A thin film magnetized in its plane is modelled with motion uniform through the thickness. Weak static disorder, of rms field $\sigma$ and correlation length 20 nm, drains the uniform precession into spin waves of equal frequency. In field units, $b$ is a mode's frequency, $b_0$ that of the uniform mode, and $\eta$ the amplitude decay rate.

The golden rule gives $\eta\propto\sigma^2$, provided $\eta$ is small against the depth of the dip in panel (a). A thin-limit formula replaces the full golden-rule integral by a value independent of thickness $d$; its error is the solid line in panel (b).

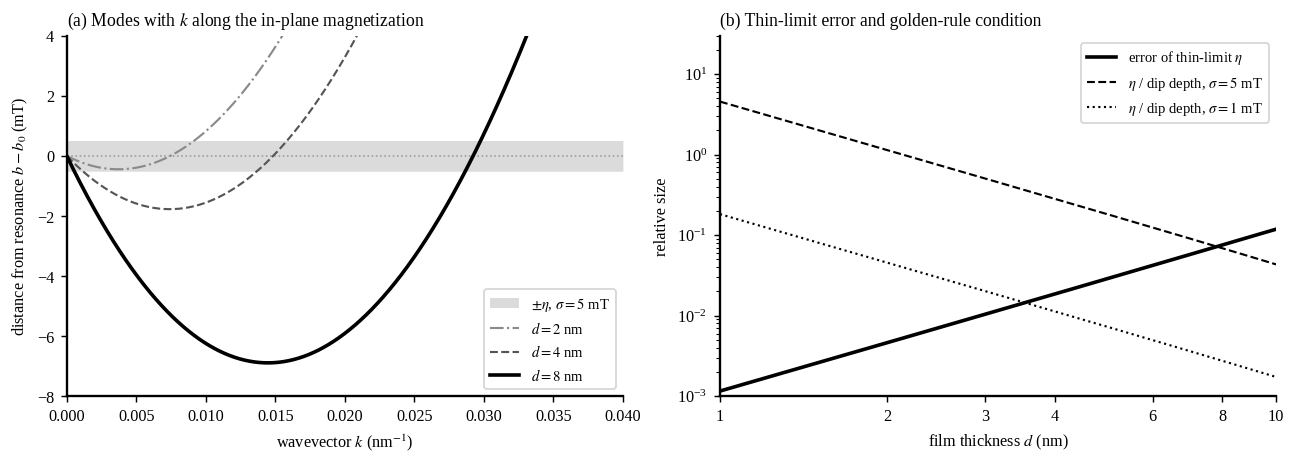

**Exercise.** You require both the thin-limit error and $\eta$/dip depth to be at most 1%.

1. Does any thickness qualify at $\sigma=1$ mT?
2. What is the largest $\sigma$ for which one does, and at what $d$?
3. How do these two answers change if both tolerances are tripled?

**Solution.**

1. In panel (b), the solid line stays below $10^{-2}$ only up to $d\approx2.9$ nm. The dotted line gets below $10^{-2}$ only beyond about 4.3 nm. The ranges don't overlap, so no thickness qualifies.

2. Lowering $\sigma$ leaves the solid line in place, since both versions of $\eta$ scale as $\sigma^2$, but moves the dotted line down. The last allowed thickness is therefore 2.9 nm, where the dotted line reads about 0.021. It must fall by a factor of 2.1:

$$\sigma\approx\frac{1\ \text{mT}}{\sqrt{2.1}}\approx0.7\ \text{mT}.$$

3. Panel (a) supplies one scaling: each doubling of $d$ makes the dip about four times deeper, while $\eta$ barely changes. Hence $\eta/\text{depth}\propto\sigma^2/d^2$. The solid line rises as $d^2$, so the product of the two quantities depends only on $\sigma^2$. With both at tolerance $\varepsilon$, $\varepsilon^2\propto\sigma^2$ and $\varepsilon\propto d^2$. Tripling $\varepsilon$ allows $\sigma\approx2$ mT, at $d\approx2.9\sqrt3\approx5$ nm.

Check this with the two crossings on the solid line: their heights should differ by the ratio of the $\sigma$ values, their thicknesses by its square root.